\section*{Unequal couplings and the boson images of the pair algebra}

\subsection*{Where equal couplings enter}

Take $N$ identical two-level emitters with one electron each. Exciting emitter $j$ creates a particle--hole pair through $s_j^+=c_j^\dagger h_j^\dagger$, so there are $\Omega=N$ pair states. With $s_j^-=(s_j^+)^\dagger$ and $n_j=s_j^+s_j^-$, the commutators are $[s_i^-,s_j^+]=\delta_{ij}(1-2n_j)$.

One lossless cavity mode lies an energy $\Delta>0$ above the transition and couples to emitter $j$ with energy $g_j>0$. Define $g^2=\Omega^{-1}\sum_j g_j^2$ and $u_j=g_j/g$. For $n$ pairs in an empty cavity, in the rotating-wave approximation and with $g\sqrt{n(\Omega-n+1)}\ll\Delta$, second-order elimination of the photon gives
\begin{equation}
H=-GP^+P,\qquad P^+=\sum_j u_js_j^+,\qquad G=\frac{g^2}{\Delta}.
\end{equation}
Here $P=(P^+)^\dagger$, and energies are measured from $n$ times the transition energy. With the number of particles plus holes $N_F=2\sum_jn_j$,
\begin{equation}\label{eq:comm}
[P,P^+]=\Omega-N_F-2\sum_j(u_j^2-1)\,n_j .
\end{equation}

The assumption under study is that all couplings are equal, $u_j=1$. It removes the last term of \eqref{eq:comm}, so that $P$, $P^+$ and $N_F$ close under commutation. The normalised states $|n\rangle\propto(P^+)^n|0\rangle$ then form a single ladder, $P^+|n\rangle=\sqrt{(n+1)(\Omega-n)}\,|n+1\rangle$. One boson $B$, with $n_B=B^\dagger B$, represents this ladder in three ways:
\begin{align}
&\text{Dyson:} & P^+&\to B^\dagger(\Omega-n_B), & P&\to B,\\
&\text{Belyaev--Zelevinsky:} & P^+&\to B^\dagger\sqrt{\Omega-n_B}, & P&\to\sqrt{\Omega-n_B}\,B,\\
&\text{Marumori:} & P^+&\to B^\dagger\sqrt{\Omega-n_B}\,\Pi, & P&\to\Pi\sqrt{\Omega-n_B}\,B.
\end{align}
The projector $\Pi$ onto $n_B\le\Omega$ removes the spurious states, which have no fermion counterpart. On the remaining states each image turns $P^+P$ into $B^\dagger(\Omega-n_B)B$, so
\begin{equation}\label{eq:E0}
E_n^{(0)}=-Gn(\Omega-n+1).
\end{equation}

\subsection*{First correction}

Let the couplings differ at fixed $g$, and take $\Omega\ge2$ and $1\le n\le\Omega$. In the basis of configurations with $n$ excited emitters, $P^+P$ is irreducible and has non-negative entries. By the Perron--Frobenius theorem the lowest level $E_n$ of $H$ is therefore nondegenerate, with positive amplitudes.

Write $g_j=\bar g(1+\epsilon_j)$, where $\bar g$ is the mean coupling, so that $\sum_j\epsilon_j=0$. Put $\sigma^2=\Omega^{-1}\sum_j\epsilon_j^2$, $S^\pm=\sum_js_j^\pm$ and $D^\pm=\sum_j\epsilon_js_j^\pm$. Since $g^2=\bar g^2(1+\sigma^2)$,
\begin{equation}
(1+\sigma^2)P^+P=S^+S^-+V+D^+D^-,\qquad V=S^+D^-+D^+S^-.
\end{equation}

Let $|n)$ be the unnormalised sum of all configurations with $n$ pairs, which is the unperturbed lowest state. Let $|n;\epsilon)$ be the same sum with each configuration weighted by the sum of $\epsilon_j$ over its excited emitters. Counting the ways to reach a configuration gives
\begin{align}
S^-|n)&=(\Omega-n+1)\,|n-1), & S^+|n-1)&=n\,|n),\\
D^-|n)&=-|n-1;\epsilon), & D^+|n-1)&=|n;\epsilon),\\
S^-|n;\epsilon)&=(\Omega-n)\,|n-1;\epsilon), & S^+|n-1;\epsilon)&=(n-1)\,|n;\epsilon).
\end{align}
Combining these,
\begin{equation}
V|n)=(\Omega-2n+2)\,|n;\epsilon),\qquad S^+S^-|n;\epsilon)=(n-1)(\Omega-n)\,|n;\epsilon).
\end{equation}
The last eigenvalue lies $\Omega$ below the eigenvalue $n(\Omega-n+1)$ of $|n)$, so the two states are orthogonal. Thus $V$ leads out of the ladder that the boson represents, and the first-order shift vanishes.

In $|n)$ a given emitter is excited with probability $n/\Omega$, and two given emitters with probability $n(n-1)/[\Omega(\Omega-1)]$. With $\sum_{i\ne j}\epsilon_i\epsilon_j=-\Omega\sigma^2$ and $(n|n)=\binom{\Omega}{n}$, this yields
\begin{equation}
\frac{(n;\epsilon|n;\epsilon)}{(n|n)}=\sigma^2\frac{n(\Omega-n)}{\Omega-1},\qquad
\frac{(n|D^+D^-|n)}{(n|n)}=\sigma^2\frac{n(n-1)}{\Omega-1}.
\end{equation}
Perturbation theory to second order in $\epsilon_j$, at fixed $\Omega$ and $n$, now gives
\begin{equation}
-(1+\sigma^2)\frac{E_n}{G}=n(\Omega-n+1)+\sigma^2\frac{n(n-1)}{\Omega-1}
+\sigma^2\frac{(\Omega-2n+2)^2\,n(\Omega-n)}{\Omega(\Omega-1)}+O(\epsilon^3).
\end{equation}
Dividing by $1+\sigma^2$ and factorising, we obtain $E_n=E_n^{(0)}+\delta E_n+O(\epsilon^3)$ with
\begin{equation}\label{eq:shift}
\delta E_n=4G\sigma^2\,\frac{n(n-1)(\Omega-n)(\Omega-n+1)}{\Omega(\Omega-1)} .
\end{equation}

The shift vanishes for $n=1$ and $n=\Omega$ and is positive in between. For even $\Omega$ the ratio $\delta E_n/|E_n^{(0)}|$ reaches its maximum, $\sigma^2(\Omega-2)/(\Omega-1)$, at half filling. To the same order, the interaction energy of two bosons becomes
\begin{equation}\label{eq:U}
U=E_2-2E_1=2G\left[1+4\sigma^2\,\frac{\Omega-2}{\Omega}\right].
\end{equation}

\subsection*{Size in a model microcavity}

All parameters of this model are assumed. There are $N=40$ emitters, with $g=0.1$~meV and $\Delta=40$~meV. They sit in a standing wave of wavelength $\lambda=250$~nm in the medium, with $g_j\propto\cos(2\pi z_j/\lambda)$. Half lie in layer $A$ at the antinode, and half in layer $C$ at a distance $z=30$~nm from it. Then $G=2.50 \times 10^{-4}$~meV, and $g\sqrt{n(\Omega-n+1)}/\Delta$ is at most $0.051$. The deviations are $\epsilon_j=\pm\sigma$, with $\sigma=\tan^2(\pi z/\lambda)=0.157$.

Being nondegenerate and positive, the lowest state is symmetric within each layer. Put $M=\Omega/2$ and $u_{A,C}=(1\pm\sigma)/\sqrt{1+\sigma^2}$. For symmetric states with $a$ pairs in $A$ and $b=n-a$ in $C$, $P^+P$ is the symmetric tridiagonal matrix
\begin{align}
T_{aa}&=u_A^2\,a(M-a+1)+u_C^2\,b(M-b+1),\\
T_{a,a+1}&=u_Au_C\sqrt{(a+1)(M-a)\,b(M-b+1)} .
\end{align}
Its largest eigenvalue is $-E_n/G$, without expansion in $\sigma$.

\begin{center}
\begin{tabular}{rrrr}
$n$ & $E_n^{(0)}/G$ & $\delta E_n/G$ from \eqref{eq:shift} & $(E_n-E_n^{(0)})/G$ from $T$\\
\hline
$2$ & $-78$ & $0.187$ & $0.179$\\
$5$ & $-180$ & $1.59$ & $1.53$\\
$10$ & $-310$ & $5.27$ & $5.14$\\
$20$ & $-420$ & $10.1$ & $9.81$
\end{tabular}
\end{center}

In these rows \eqref{eq:shift} exceeds the shift from $T$ by at most $4.5$\,\%. At half filling it raises the level \eqref{eq:E0}, $-0.105$~meV, by $0.0025$~meV, or $2.4$\,\% of its magnitude. The interaction \eqref{eq:U} rises by $9.3$\,\%, so in this model unequal couplings change the boson--boson interaction by a larger fraction than any level $E_n$.

The second-order shift \eqref{eq:shift} is plotted over the whole ladder for $\Omega=40$ and $\sigma=0.157$, with the four values from $T$ as points. It vanishes at $n=1$ and $n=\Omega$ and is largest around half filling, where it reaches $10.1\,G$. The points follow the curve and lie slightly below it, with $9.81\,G$ at $n=20$.

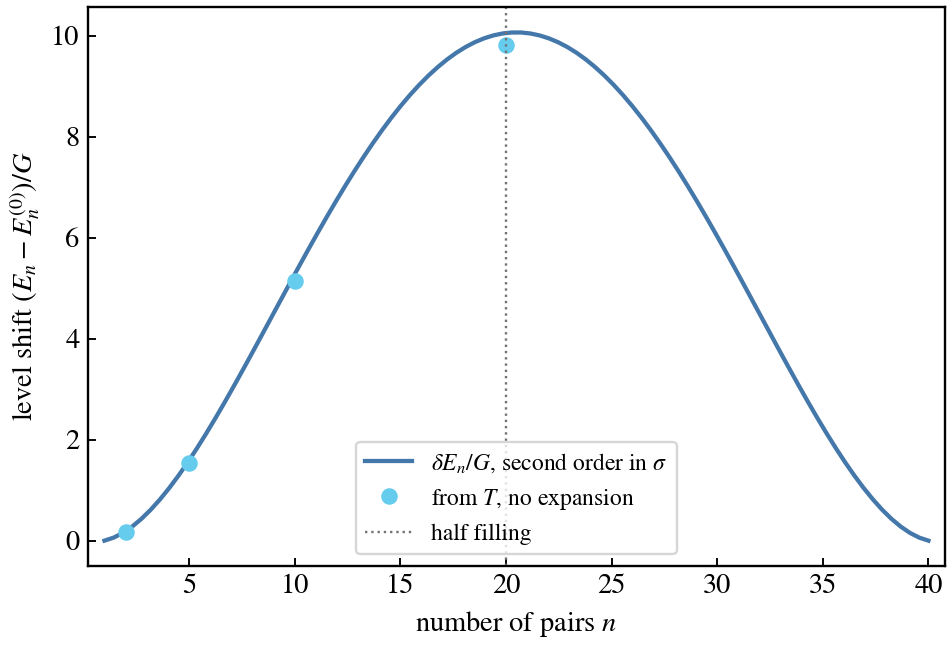

